## How is the stored charge of a 100 nm base divided between emitter and collector at 10 GHz?

**Question**

I am writing a compact model of an npn transistor with a GaAs base. My data are:

- base width $W$ = 100 nm, independent of bias;
- temperature $T$ = 300 K and dc collector current $I_0$ = 1 mA;
- a small sinusoidal base–emitter voltage at $f$ = 10 GHz;
- electron diffusion coefficient $D$ = 25 cm²/s. This is an assumed value, so the results belong to the model base and are not data for GaAs.

The base is uniform, field-free and in low injection, and electrons cross it by diffusion without recombination. The electron density at the emitter edge follows the junction law without delay, and the density at the collector edge is zero. Depletion capacitances, series resistances and hole injection into the emitter are left out of the model.

My present equations are $I_C=I_T$ and $I_E=I_T+dQ/dt$, where $I_T$ and $Q$ are the steady-state current and stored charge at the instantaneous voltage. They put the whole charging current into the emitter lead.

1. How should $dQ/dt$ be divided between the terminals, to first order in frequency?
2. What capacitances and what collector phase lag follow?
3. How far are the first-order admittances, and mine, from the full solution of the diffusion equation?

**Answer**

Two thirds of the charging current belong to the emitter and one third to the collector. The fractions follow from solving the diffusion equation for a sinusoidal drive and expanding the two terminal admittances in frequency.

### Conventions

Let the base extend from the emitter edge $x=0$ to the collector edge $x=W$, with cross-section $A$. Let $q$ be the positive elementary charge, $V_T=k_BT/q$ the thermal voltage and $n_{p0}$ the equilibrium electron density in the base. Your premises give

$$\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial x^2},\qquad n(0,t)=n_{p0}\,e^{V_{BE}(t)/V_T},\qquad n(W,t)=0 .$$

Define the current as $q$ times the number of electrons moving toward the collector per unit time:

$$I(x,t)=-qAD\,\frac{\partial n}{\partial x}.$$

Then $I_E=I(0,t)$ is the conventional current out of the emitter terminal, and $I_C=I(W,t)$ is the conventional current into the collector terminal. The base current is $I_B=I_E-I_C$. The diffusion equation becomes the continuity equation

$$qA\,\frac{\partial n}{\partial t}=-\frac{\partial I}{\partial x}. \tag{1}$$

### Steady state

With no time dependence the profile is the triangle $n=n_0(1-x/W)$, where $n_0$ is the density at the emitter edge. The current and the magnitude of the stored electron charge are

$$I_0=\frac{qADn_0}{W},\qquad Q_0=\frac{qAn_0W}{2}.$$

Their ratio is the transit time,

$$\tau=\frac{Q_0}{I_0}=\frac{W^2}{2D}.$$

Both $I_0$ and $Q_0$ are proportional to $e^{V_{BE}/V_T}$. Differentiating them with respect to $V_{BE}$ gives the transconductance and the diffusion capacitance:

$$g=\frac{I_0}{V_T},\qquad C_d=\frac{Q_0}{V_T}=g\tau .$$

### The diffusion admittances

Add a signal $\mathrm{Re}(v\,e^{j\omega t})$ to the bias, with $j^2=-1$, $\omega=2\pi f$ and $|v|\ll V_T$. To first order in $v$, the density amplitude $\tilde n$ obeys

$$D\,\tilde n''=j\omega\,\tilde n,\qquad \tilde n(0)=\frac{n_0v}{V_T},\qquad \tilde n(W)=0 .$$

The solution is

$$\tilde n(x)=\frac{n_0v}{V_T}\,\frac{\sinh[\theta(1-x/W)]}{\sinh\theta},\qquad \theta^2=\frac{j\omega W^2}{D}=2j\omega\tau . \tag{2}$$

Its current amplitude is

$$-qAD\,\tilde n'(x)=g\,v\,\frac{\theta\cosh[\theta(1-x/W)]}{\sinh\theta}.$$

Evaluating this at the two edges and dividing by $v$ gives the emitter and collector admittances:

$$y_E=g\,\theta\coth\theta,\qquad y_C=\frac{g\,\theta}{\sinh\theta}. \tag{3}$$

### 1. The partition

The two functions in (3) have the series

$$\theta\coth\theta=1+\frac{\theta^2}{3}-\frac{\theta^4}{45}+\dots,\qquad \frac{\theta}{\sinh\theta}=1-\frac{\theta^2}{6}+\frac{7\theta^4}{360}-\dots$$

Their nearest poles lie at $\theta=\pm j\pi$, so both converge for $\omega\tau<\pi^2/2$. Substituting $\theta^2=2j\omega\tau$ gives

$$\frac{y_E}{g}=1+\frac23\,j\omega\tau+\frac{4}{45}(\omega\tau)^2+\dots,\qquad \frac{y_C}{g}=1-\frac13\,j\omega\tau-\frac{7}{90}(\omega\tau)^2+\dots \tag{4}$$

For $\omega\tau\ll1$ we keep the first order and use $g\tau=C_d$:

$$y_E\simeq g+j\omega\,\tfrac23C_d,\qquad y_C\simeq g-j\omega\,\tfrac13C_d . \tag{5}$$

Here $gv$ is the amplitude of $I_T$, $C_dv$ is the amplitude of $Q=\tau I_T$, and $j\omega$ stands for $d/dt$. In the time domain, (5) therefore reads

$$\boxed{\,I_E=I_T+\frac23\frac{dQ}{dt},\qquad I_C=I_T-\frac13\frac{dQ}{dt}\,} \tag{6}$$

The minus sign follows from the current directions. While the charge grows, two thirds of the increase come from extra electrons entering at the emitter, and one third from fewer electrons leaving at the collector. Subtraction gives $I_B=dQ/dt$, the same base current as in your equations.

### Why the fractions are 2/3 and 1/3

Multiply (1) by $1-x/W$, or by $x/W$, and integrate by parts across the base. In both cases the spatial average of the current appears. It equals $qAD\,n(0,t)/W=I_T$, because $n(W,t)=0$. The two results are

$$I_E=I_T+\frac{dQ_E}{dt},\qquad Q_E=qA\int_0^W\Big(1-\frac xW\Big)\,n\,dx,$$

$$I_C=I_T-\frac{dQ_C}{dt},\qquad Q_C=qA\int_0^W\frac xW\,n\,dx .$$

No expansion in frequency has entered these relations. An electron at position $x$ counts with weight $x/W$ toward the collector and with the remaining weight toward the emitter.

The profile (2) differs from a triangle by terms of order $\omega\tau$, and the time derivative supplies another factor of $\omega$. To first order in the currents, the triangle can thus be used in $Q_E$ and $Q_C$. With $z=x/W$,

$$\frac{Q_C}{Q}=\frac{\int_0^1 z(1-z)\,dz}{\int_0^1(1-z)\,dz}=\frac{1/6}{1/2}=\frac13 .$$

The collector's share is the distance of the triangle's centroid from the emitter edge, in units of $W$.

### 2. Capacitances and phase lag

At 300 K the thermal voltage is 25.85 mV. Your data give

$$\tau=\frac{(100\ \text{nm})^2}{2\times 25\ \text{cm}^2/\text{s}}=2\ \text{ps},\qquad g=\frac{1\ \text{mA}}{25.85\ \text{mV}}=38.68\ \text{mS},$$

$$Q_0=I_0\tau=2\ \text{fC},\qquad C_d=g\tau=77.4\ \text{fF}.$$

The expansion parameter is

$$\omega\tau=2\pi\times 10\ \text{GHz}\times 2\ \text{ps}=0.1257,$$

which lies inside the radius of convergence. The two shares of the capacitance are

$$\tfrac23C_d=51.6\ \text{fF},\qquad \tfrac13C_d=25.8\ \text{fF}.$$

The second is a transcapacitance: it describes a collector current driven by the rate of change of the base–emitter voltage.

To first order, $y_C\simeq g\,e^{-j\omega\tau/3}$. The collector current therefore follows the voltage with a delay $\tau/3$ = 0.667 ps, which is a phase lag of 2.4000°. The full expression (3) gives 2.3997°, and your present equations give no lag.

### 3. Comparison with the full solution

Evaluate (3) at $\theta=(1+j)\sqrt{\omega\tau}$. Your equations correspond to $y_E=g+j\omega C_d$ and $y_C=g$. The error in the table is $|y_{\text{model}}-y|/|y|$, with $y$ taken from (3).

| Admittance | Model | Real part (mS) | Imaginary part (mS) | Error (%) |
|---|---|---|---|---|
| $y_E$ | full, (3) | 38.736 | 3.239 | reference |
| $y_E$ | partitioned, (5) | 38.682 | 3.241 | 0.140 |
| $y_E$ | all charge on emitter | 38.682 | 4.861 | 4.17 |
| $y_C$ | full, (3) | 38.634 | -1.619 | reference |
| $y_C$ | partitioned, (5) | 38.682 | -1.620 | 0.123 |
| $y_C$ | all charge on emitter | 38.682 | 0 | 4.19 |

The errors of the partitioned model match the second-order terms of (4), which are $\tfrac{4}{45}(\omega\tau)^2$ = 0.140 % for the emitter and $\tfrac{7}{90}(\omega\tau)^2$ = 0.123 % for the collector. Your equations misplace an admittance $j\omega C_d/3$ at each terminal, so their error is of first order, $\omega\tau/3$ = 4.19 %.

For this model base at 10 GHz, replacing your equations by (6) reduces the error by a factor of 30 at the emitter and 34 at the collector.

The frequency $f$ is varied in the plot, which shows the errors of both models against the full solution (3) with the transit time held at $\tau$ = 2 ps. For $\omega\tau\ll1$ the errors of your equations grow as $f$ and nearly coincide at the two terminals, while those of the partitioned model grow as $f^2$. The partition therefore gains most at low frequency, and its advantage shrinks as $\omega\tau$ approaches 1.

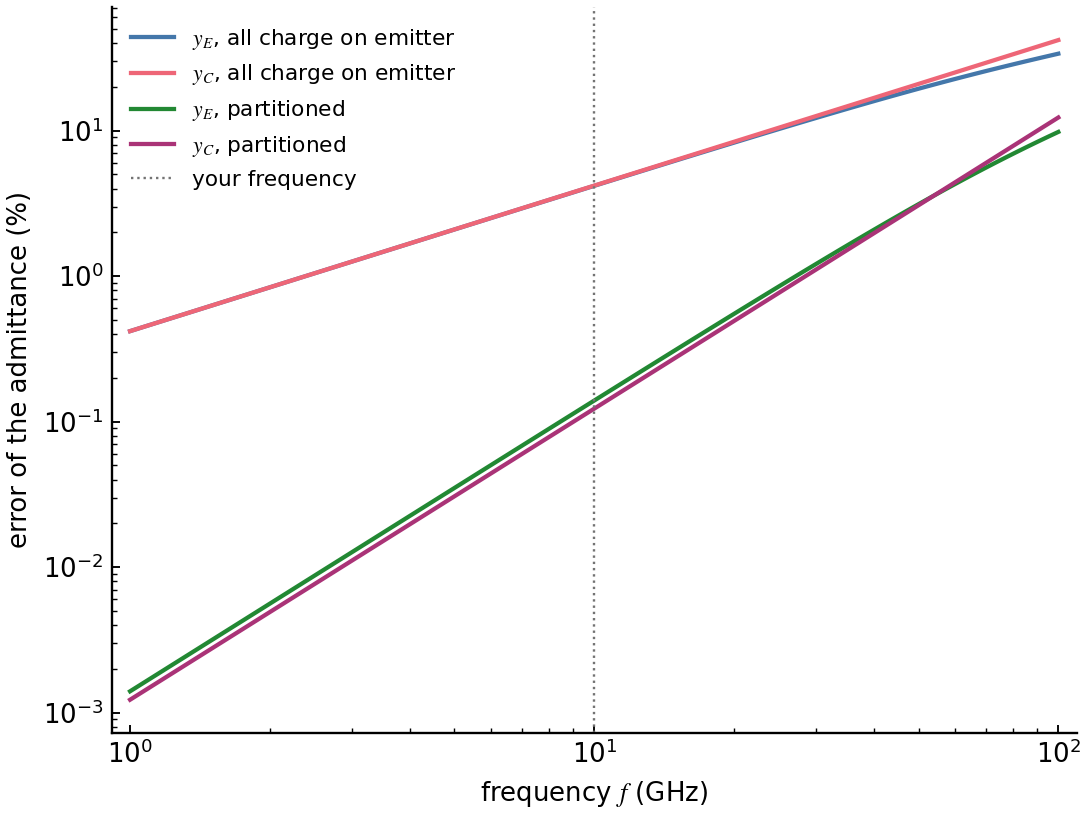

